The four coloured curves in panel (a) are output characteristics of a model silicon transistor at 2 V gate overdrive $V_{GT}$ (gate voltage minus threshold). They differ only in channel length $L$. Each dot marks the onset of saturation, where electrons at the drain end reach their limiting speed.

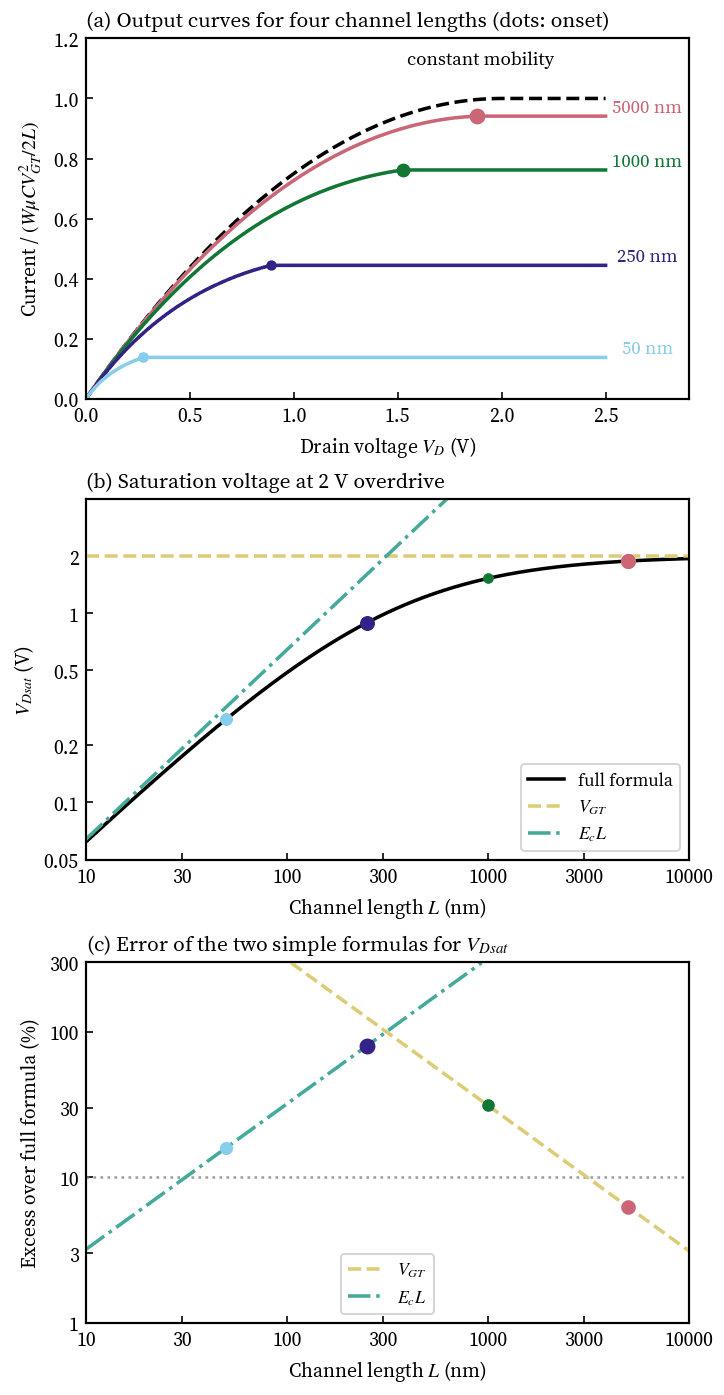

Read across and down from each dot in (a). The voltage can be read to a few hundredths of a volt, the height to about 0.01.

| $L$ (nm) | Onset voltage $V_{Dsat}$ (V) | Plateau height | Height / voltage (1/V) |
|---:|---:|---:|---:|
| 5000 | 1.9 | 0.94 | 0.49 |
| 1000 | 1.5 | 0.76 | 0.51 |
| 250 | 0.9 | 0.44 | 0.49 |
| 50 | 0.28 | 0.14 | 0.50 |

**One line through four dots.** The last column is constant within the reading error. Lay a ruler from the origin of (a) through the dots: they lie on one straight line, which meets the dashed constant-mobility curve just where that curve becomes flat. The slope is $1/V_{GT}$, so the plateau height is simply $V_{Dsat}/V_{GT}$.

The height is the saturated current divided by the constant-mobility prediction for the same $L$. Velocity saturation therefore lowers the onset voltage and the current by the same factor. This gives the yellow line in (c) a second use: it shows how far $V_{GT}$ overshoots the onset voltage, and also how far the constant-mobility formula overshoots the saturated current.

**Where one term is enough.** The black curve in (b) follows

$$\frac{1}{V_{Dsat}}=\frac{1}{V_{GT}}+\frac{1}{E_cL},$$

where $E_c$ is the field at which the electrons reach their limiting speed. The two voltages combine like parallel resistors, and each simple formula keeps only one of them. The fractional errors follow at once:

$$\frac{V_{GT}}{V_{Dsat}}-1=\frac{V_{GT}}{E_cL},\qquad \frac{E_cL}{V_{Dsat}}-1=\frac{E_cL}{V_{GT}}.$$

They are reciprocals, which is why the lines in (c) are mirror images about their crossing. The height of that crossing is the error made by taking one of two equal parallel resistors for the pair; check it on the axis.

Now follow the dotted 10% line to its two intersections:

- **$V_{Dsat}\approx V_{GT}$** is good to 10% for $L$ above about 3 μm.
- **$V_{Dsat}\approx E_cL$** is good to 10% for $L$ below about 30 nm.
- **Between them**, over two decades of length, the full formula is needed.

The dark blue dot, for a quarter-micrometre channel, lies deep in this middle range. Its height in (c) is the error of the *better* of the two simple formulas at that length. Asking for 3% instead of 10% pushes both limits out to about the edges of the panel.

**Moving the range.** Only the ratio $E_cL/V_{GT}$ enters the errors, so the limits scale with overdrive. At 1 V, with the same $E_c$, both lengths halve, to about 1.5 μm and 15 nm. A transistor that needs the full formula at high overdrive can thus become a long-channel device at low overdrive, provided it stays in strong inversion. A 2 μm channel does so between 2 V and 1 V.

**What the 10% refers to.** These are errors against the full formula, which has limits of its own at both ends. It takes the depletion charge under the channel as uniform. If that charge grows towards the drain, a first-order estimate for a rough doping of $3\times10^{17}$ cm⁻³ lowers the long-channel limit from $V_{GT}$ to about $V_{GT}/1.24$, a larger change than the 10% allowed here. At the short end, electrons may cross the high-field region before settling to the steady speed that the model assumes. The 30 nm boundary therefore tells where the algebra simplifies, and is no design rule for a real 30 nm transistor.